## Problem: gap of a dual-gated bilayer

Two gates hold a Bernal graphene bilayer at an interlayer energy difference $U=$ 250 meV. I define $U$ as the on-site electron energy of layer 1 minus that of layer 2, with screening already included. The model has

- an assumed dimer hopping $\gamma_1=$ 400 meV between sites $B_1$ and $A_2$;
- an assumed in-plane band velocity $v=$ 10⁶ m/s.

I keep these two couplings, set all other interlayer hoppings to zero, and linearise the in-plane hopping around the valley point $K$.

Find:

1. the band gap and the wavevector at which it occurs;
2. the gap measured at $K$ itself;
3. the $U$ that would bring the gap to a fraction $f=$ 0.9 of $\gamma_1$.

## Solution

### Spectrum

Let $\mathbf k$ be measured from $K$, with polar angle $\varphi$, and let $q=\hbar v|\mathbf k|$, which is an energy. In the basis $(A_1,B_1,A_2,B_2)$ my Hamiltonian is

$$
H=\begin{pmatrix}
U/2 & qe^{-i\varphi} & 0 & 0\\
qe^{i\varphi} & U/2 & \gamma_1 & 0\\
0 & \gamma_1 & -U/2 & qe^{-i\varphi}\\
0 & 0 & qe^{i\varphi} & -U/2
\end{pmatrix}.
$$

The matrix is tridiagonal, so its secular determinant is the product of the two layer determinants minus the term from the dimer bond:

$$
\left[(E-\tfrac U2)^2-q^2\right]\left[(E+\tfrac U2)^2-q^2\right]-\gamma_1^2\left(E^2-\tfrac{U^2}{4}\right)=0 .
$$

The angle $\varphi$ has dropped out, so the bands are isotropic around $K$. Expanding leaves a quadratic in $E^2$:

$$
E^4-\left(\gamma_1^2+\tfrac{U^2}{2}+2q^2\right)E^2+\left(q^2-\tfrac{U^2}{4}\right)^2+\tfrac{\gamma_1^2U^2}{4}=0 .
$$

With $s=q^2$, its roots are

$$
E_\pm^2=\frac{\gamma_1^2}{2}+\frac{U^2}{4}+s\pm\sqrt{\frac{\gamma_1^4}{4}+s(\gamma_1^2+U^2)} .
$$

The energies come in pairs $\pm E$. The gap therefore lies between $-E_-$ and $+E_-$, and I need the minimum of $E_-^2$ over $s\ge 0$.

### Minimum

The derivative is

$$
\frac{dE_-^2}{ds}=1-\frac{\gamma_1^2+U^2}{2\sqrt{\gamma_1^4/4+s(\gamma_1^2+U^2)}} .
$$

It increases with $s$, so its zero is the global minimum. Setting it to zero makes the square root equal to $(\gamma_1^2+U^2)/2$. Squaring and solving for $s$ gives

$$
q_*^2=\frac{U^2}{4}\,\frac{2\gamma_1^2+U^2}{\gamma_1^2+U^2}.
$$

For $U\neq0$ this is positive: the band edges lie on a ring of radius $k_*=q_*/(\hbar v)$ around $K$. Inserting the square root and $q_*^2$ into $E_-^2$,

$$
E_{-,\min}^2=q_*^2-\frac{U^2}{4}=\frac{U^2\gamma_1^2}{4(U^2+\gamma_1^2)} .
$$

The gap is twice the positive root:

$$
\boxed{E_g=\frac{|U|\,\gamma_1}{\sqrt{U^2+\gamma_1^2}}}
$$

### 1. Gap and ring

The denominator is

$\sqrt{U^2+\gamma_1^2}=$ 472 meV,

so the gap is

$E_g=$ (250 meV)(400 meV)/(472 meV) = **212 meV**.

For the ring I find $q_*=$ 164 meV. With $\hbar v=$ 658 meV nm,

$k_*=$ (164 meV)/(658 meV nm) = **0.249 nm⁻¹**.

The velocity enters $k_*$ but cancels from $E_g$.

### 2. Gap at $K$

At $s=0$ the lower root is $E_-^2=U^2/4$. The separation of the two inner bands at $K$ is therefore $|U|=$ **250 meV**. This exceeds the true gap by 38.0 meV, so reading the gap at $K$ would overestimate it.

### 3. Approach to saturation

Dividing the boxed result by $\gamma_1$ gives

$$
\frac{E_g}{\gamma_1}=\frac{|U|}{\sqrt{U^2+\gamma_1^2}} .
$$

At fixed $\gamma_1$ this ratio rises with $|U|$, stays below 1 and tends to 1 as $|U|\to\infty$. The gap thus saturates at $\gamma_1$. Setting the ratio to $f$ and solving,

$$
|U_f|=\frac{f\,\gamma_1}{\sqrt{1-f^2}} .
$$

For $f=$ 0.9 this is

$|U_f|=$ 0.9 × (400 meV)/0.436 = **826 meV**.

The present $U$ gives $E_g/\gamma_1=$ 0.530. Going from there to $f$ multiplies the gap by 1.70, while $U$ must grow by a factor of 3.30.

The gap follows the separation at $K$ only while $U$ is small, then falls below it and flattens towards $\gamma_1$, still short of that limit at $U_f$. Both separations are plotted against $U$ with $\gamma_1=$ 400 meV held fixed, and $U_f$ is marked for $f=$ 0.9.

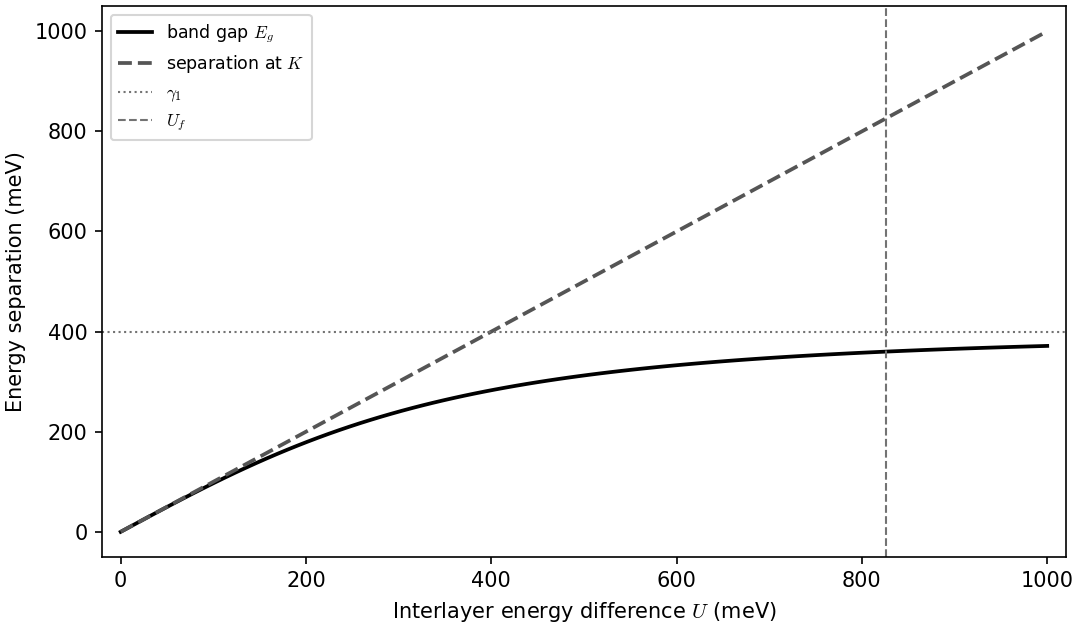

These numbers belong to the four-band model with the assumed $\gamma_1$ and $v$.